\section*{Overlap parameters from band energies}

A model of compressed bcc sodium has one diffuse 3s and three 3p orbitals per atom, orthonormal on each site, with nearest-neighbour hopping and overlap. For cubic lattice constant $a$, take the points $\Gamma=0$, $\mathrm P=(\pi/a)(1,1,1)$ and $\mathrm H=(2\pi/a)(1,0,0)$. The following levels, made for the exercise and rounded to 0.1 eV, have errors of at most $\varepsilon=0.05$ eV.

\begin{center}
\begin{tabular}{lccc}
Shell & $E_\Gamma$ (eV) & $E_{\mathrm P}$ (eV) & $E_{\mathrm H}$ (eV)\\
3s & $-6.3$ & $0.9$ & $88.4$\\
3p & $19.6$ & $5.8$ & $1.3$
\end{tabular}
\end{center}

Find each shell's on-site energy $\alpha$, hopping $\beta$ and overlap $S$ (for 3p, between parallel Cartesian orbitals), with error bounds.

\emph{Predict: do the orbitals mix at these points?}

The levels solve $\mathbf Hc=E\,\mathbf Sc$. Summing over the neighbours $(a/2)(\pm1,\pm1,\pm1)$ gives every off-diagonal element both sine and cosine factors of the angles $k_ia/2$, so both matrices are diagonal at the three points. There
\begin{equation}
E=\frac{\alpha+\beta f}{1+Sf},\qquad f=8\prod_{i=x,y,z}\cos\frac{k_ia}{2},
\end{equation}
with $f=8,0,-8$ at $\Gamma,\mathrm P,\mathrm H$. The overlap eigenvalues $s=1+Sf$ must be positive, so $|S|<1/8$; a one-orbital chain of spacing $a$, with $f=2\cos ka$, requires $|S|<1/2$.

\emph{Predict: which combination of levels eliminates $\beta$?}

Add and subtract $s_\Gamma E_\Gamma=\alpha+8\beta$ and $s_{\mathrm H}E_{\mathrm H}=\alpha-8\beta$. With $W=E_{\mathrm H}-E_\Gamma$,
\begin{equation}
\alpha=E_{\mathrm P},\qquad
S=\frac{E_\Gamma+E_{\mathrm H}-2E_{\mathrm P}}{8W},\qquad
\beta=\frac{s_\Gamma E_\Gamma-s_{\mathrm H}E_{\mathrm H}}{16}.
\end{equation}

\emph{Predict: does a small $s_{\mathrm H}$ amplify the data errors?}

Differentiation gives $\delta\alpha=\delta E_{\mathrm P}$ and
\begin{equation}\label{eq:inverse}
\begin{aligned}
8W\,\delta S&=s_\Gamma\,\delta E_\Gamma+s_{\mathrm H}\,\delta E_{\mathrm H}-2\,\delta E_{\mathrm P},\\
8W\,\delta\beta&=s_\Gamma E_{\mathrm H}\,\delta E_\Gamma+s_{\mathrm H}E_\Gamma\,\delta E_{\mathrm H}-(E_\Gamma+E_{\mathrm H})\,\delta E_{\mathrm P}.
\end{aligned}
\end{equation}
A small $s_{\mathrm H}$ thus suppresses the influence of $\delta E_{\mathrm H}$. Adding absolute values gives first-order bounds; since $s_\Gamma+s_{\mathrm H}=2$, $|\delta S|\le\varepsilon/(2|W|)$. The model's parameters are:

\begin{center}
\begin{tabular}{lccc}
Shell & $\alpha$ (eV) & $\beta$ (eV) & $S$\\
3s & $0.90\pm0.05$ & $-1.568\pm0.016$ & $0.1060\pm0.0003$\\
3p & $5.80\pm0.05$ & $0.480\pm0.017$ & $-0.0635\pm0.0014$
\end{tabular}
\end{center}

\emph{Predict: would independent parameter errors this large preserve $E_{\mathrm H}$ within $\varepsilon$?}

Normalising $c^\dagger\mathbf Sc=1$ gives $\|c\|^2\le1/s_{\min}$, where $s_{\min}$ is the smallest overlap eigenvalue. To first order $\delta E=c^\dagger(\delta\mathbf H-E\,\delta\mathbf S)c$, with $c$ diagonalising the perturbation within a degenerate level. In spectral norms,
\begin{equation}
|\delta E|\le\frac{\|\delta\mathbf H\|+|E|\,\|\delta\mathbf S\|}{s_{\min}}.
\end{equation}
For the 3s block at H, $s_{\mathrm H}=0.152$, and independent errors can reach
\begin{equation}
\frac{|\delta\alpha|+8|\delta\beta|+8|E_{\mathrm H}|\,|\delta S|}{s_{\mathrm H}}=2.4\ \mathrm{eV},
\end{equation}
or 48 times $\varepsilon$. The inferred errors, however, are correlated: Eq.~\eqref{eq:inverse} implies $\delta\alpha-8\,\delta\beta+8E_{\mathrm H}\,\delta S=s_{\mathrm H}\,\delta E_{\mathrm H}$, which cancels the small denominator.

The 3s level $E_{\mathrm{H}}$ is varied in the plot of the first-order error bounds, with $E_\Gamma=-6.3$ eV, $E_{\mathrm{P}}=0.9$ eV and $\varepsilon=0.05$ eV held fixed. As $E_{\mathrm{H}}$ rises, $s_{\mathrm{H}}$ shrinks and the bound on $|\delta E_{\mathrm{H}}|$ for independent parameter errors grows, passing 2.4 eV at the tabulated level. With correlated errors that bound stays at $\varepsilon$, and the bound on $|\delta\beta|$ remains below $\varepsilon$ throughout.

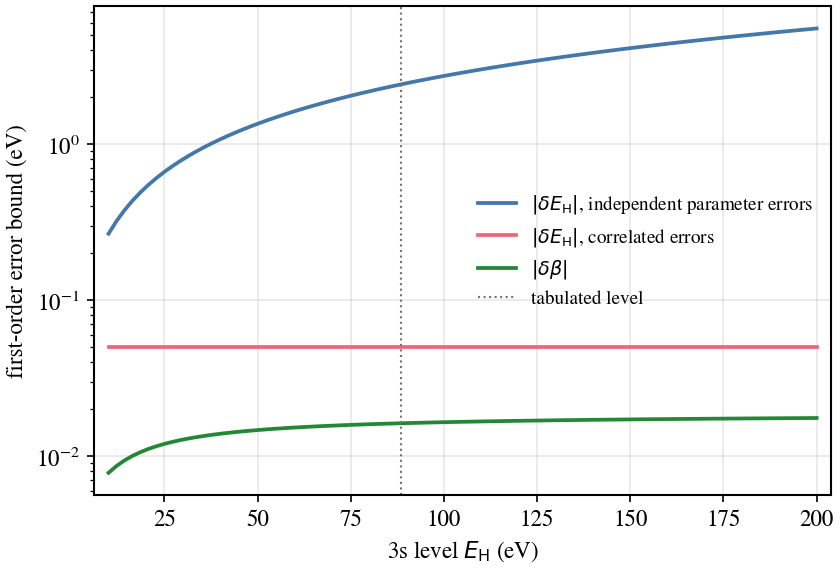

\emph{Predict: what does discarding the nearly dependent combination cost?}

Canonical orthogonalisation collects the eigenvectors of $\mathbf S$ with eigenvalues above a threshold $\tau$ as columns of $U$, and those eigenvalues in the diagonal matrix $\mathbf s$. Then
\begin{equation}
X=U\mathbf s^{-1/2},\qquad X^\dagger\mathbf SX=\mathbf 1.
\end{equation}
The matrix $X^\dagger\mathbf HX$ is a principal submatrix of its untruncated counterpart. With $r$ vectors discarded and roots in ascending order, Cauchy's interlacing theorem gives
\begin{equation}
E_j\le\tilde E_j\le E_{j+r},
\end{equation}
so the retained roots $\tilde E_j$ are upper bounds to the full-basis roots $E_j$.

For fixed $X$, errors in two-electron integrals, arranged as a matrix $\Delta$ over orbital pairs, transform with four factors of $X$:
\begin{equation}
\|(X\otimes X)^\dagger\Delta\,(X\otimes X)\|\le\|\Delta\|/s_{\min}^2,
\end{equation}
where $s_{\min}$ is now the smallest retained eigenvalue.

Over the three points, choosing $\tau=0.2$ removes just the 3s vector at H. This raises $s_{\min}$ from 0.152 to 0.492 and lowers the worst-case factor $1/s_{\min}^2$ from 43.2 to 4.13. Because the matrices are diagonal, the other levels are unchanged; the cost is the level at 88.4 eV.